### Comments on the series resistance of a conducting-wall trench

**The result.** A trench lined with titanium nitride is filled with dilute ammonia. Depth is $H$, cross-section $A=wL$, and $z$ runs from the blind end ($z=0$) to the mouth ($z=H$). At low frequency the impedance between the liquid at the mouth and the wall has the series resistance

$$R=\int_0^H\frac{(z/H)^2}{\kappa(z)\,A}\,dz ,\qquad R=\frac{H}{3\kappa A}\ \text{ for uniform }\kappa .$$

Premises: the lining is an equipotential, no charge crosses its surface by reaction, the two long sidewalls carry a uniform capacitance $C_w$ per area, the bottom carries none, and potential and conductivity $\kappa$ vary along $z$ alone.

**"$(z/H)^2$": why squared?** The two factors have different origins. Let $\varphi(z)$ be the potential of the liquid relative to the wall, $I(z)$ the current towards the blind end, $c=2C_wL$ the capacitance per depth, and $e^{i\omega t}$ the time factor. Then

$$\frac{d\varphi}{dz}=\frac{I}{\kappa A},\qquad \frac{dI}{dz}=i\omega c\,\varphi,\qquad I(0)=0 .$$

Integrating the second equation by parts gives $I(H)=i\omega c\left[H\varphi(H)-\int_0^H z\,\varphi'\,dz\right]$. Division by $i\omega cH\,I(H)$ yields

$$Z=\frac{\varphi(H)}{I(H)}=\frac{1}{i\omega cH}+\int_0^H\frac{z}{H}\,\frac{I(z)}{I(H)}\,\frac{dz}{\kappa A}.$$

The first $z/H$ is the share of wall that lies behind the resistance at $z$. The second is the share of current that crosses it: as $\omega\to0$, $\varphi$ becomes uniform and $I(z)/I(H)\to z/H$.

**"Low frequency": low against what?** For uniform $\kappa$ the equations give $Z=\dfrac{H}{\kappa A}\dfrac{\coth\sqrt{i\omega\tau}}{\sqrt{i\omega\tau}}$ with $\tau=\dfrac{cH^2}{\kappa A}=\dfrac{2C_wH^2}{\kappa w}$. Expansion gives

$$\mathrm{Re}\,Z=\frac{H}{3\kappa A}\left[1-\frac{2(\omega\tau)^2}{315}+\dots\right].$$

At $\omega\tau=1$ the full expression lies 0.63 % below the limit.

**The question.** Take $H=$ 2 µm, $w=$ 100 nm, $L=$ 100 µm, an assumed $\kappa=$ 0.01 S/m and an assumed $C_w=$ 20 µF/cm². The model then has $R_0=$ 6.67 MΩ and $\tau=$ 1.60 ms. One condition is changed at a time. Does $R$ rise, fall or stay, and by how much?

1. Pure water dilutes the whole fill by a factor $n=$ 16.
2. The same dilution reaches the mouth half alone, with a sharp boundary at $H/2$.
3. It reaches the blind half alone.
4. The trench is twice as deep.
5. $C_w$ is doubled.
6. The bottom receives the same capacitance per area as the sidewalls.

In changes 1 to 3, $C_w$ keeps its value.

**First by reasoning.**

*Change 1.* $R$ rises, but by less than $n$. Ammonia is treated as a weak base in ideal solution with ion concentration $x$, total concentration $c_0$ and $x^2/(c_0-x)=K$. The water's own ions are left out and the molar conductivities of the ions are constant, so $\kappa\propto x$. Dilution raises the dissociated fraction $x/c_0$. Hence $\kappa$ falls by a factor $s$ smaller than $n$. The undissociated part $c_0-x$ falls by more than $n$, so $s^2>n$. Together, $\sqrt n<s<n$.

*Changes 2 and 3.* Both raise $R$, the mouth half more. Integrating $3z^2/H^3$ gives the blind half a weight of $1/8$ and the mouth half $7/8$.

*Change 4.* With $u=z/H$ the integral is proportional to $H$: $R$ doubles. Since $\tau\propto H^2$, the frequency for a given $\omega\tau$ falls to one quarter.

*Change 5.* $R$ stays, because $c$ cancels in $I(z)/I(H)$. But $\tau$ doubles.

*Change 6.* $R$ rises. The bottom acts like an extra length $\delta=w/2$ of sidewall placed at $z=0$, so the weight becomes $[(z+\delta)/(H+\delta)]^2$, which exceeds $(z/H)^2$ for every $z<H$.

**Then by calculation.** With $c_0=$ 10 mol/m³ before dilution and an assumed $K=$ 0.02 mol/m³,

$$x=\tfrac12\left(-K+\sqrt{K^2+4Kc_0}\right)$$

gives $s=$ 4.28. For change 6,

$$\frac{R}{R_0}=\frac{(H+\delta)^3-\delta^3}{H\,(H+\delta)^2}.$$

| Change | $R/R_0$ | Value | $R$ in MΩ |
|---|---|---|---|
| 1. Whole fill diluted | $s$ | 4.28 | 28.5 |
| 2. Mouth half diluted | $(1+7s)/8$ | 3.87 | 25.8 |
| 3. Blind half diluted | $(7+s)/8$ | 1.41 | 9.40 |
| 4. Depth doubled | $2$ | 2 | 13.3 |
| 5. $C_w$ doubled | $1$ | 1 | 6.67 |
| 6. Bottom active | as above | 1.025 | 6.83 |

**"Favours liquid near the mouth": what follows for the rinse?** Compare changes 1 and 2:

$$\frac{R_2-R_0}{R_1-R_0}=\frac{7(s-1)/8}{s-1}=\frac78 .$$

The factor $s$ has dropped out. When the mouth half is diluted and the blind half still holds the original ammonia, the resistance has completed seven eighths of its rise. The last eighth reports on half of the liquid.

The plot below shows the completed share of the rise when a sharp boundary between diluted and original liquid stands at different depths, with $C_w$ and the dilution held fixed; the curves are the same for every $s>1$. Dilution from the mouth brings most of the rise early and then flattens out, while dilution from the blind end hardly shows until the boundary nears the mouth. At half the depth the two shares are 7/8 and 1/8.

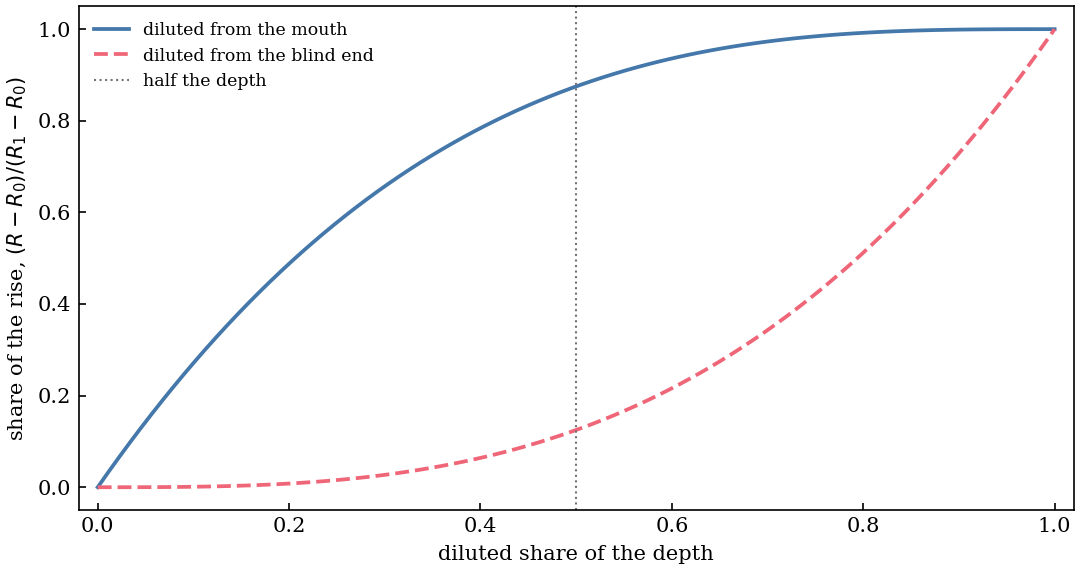

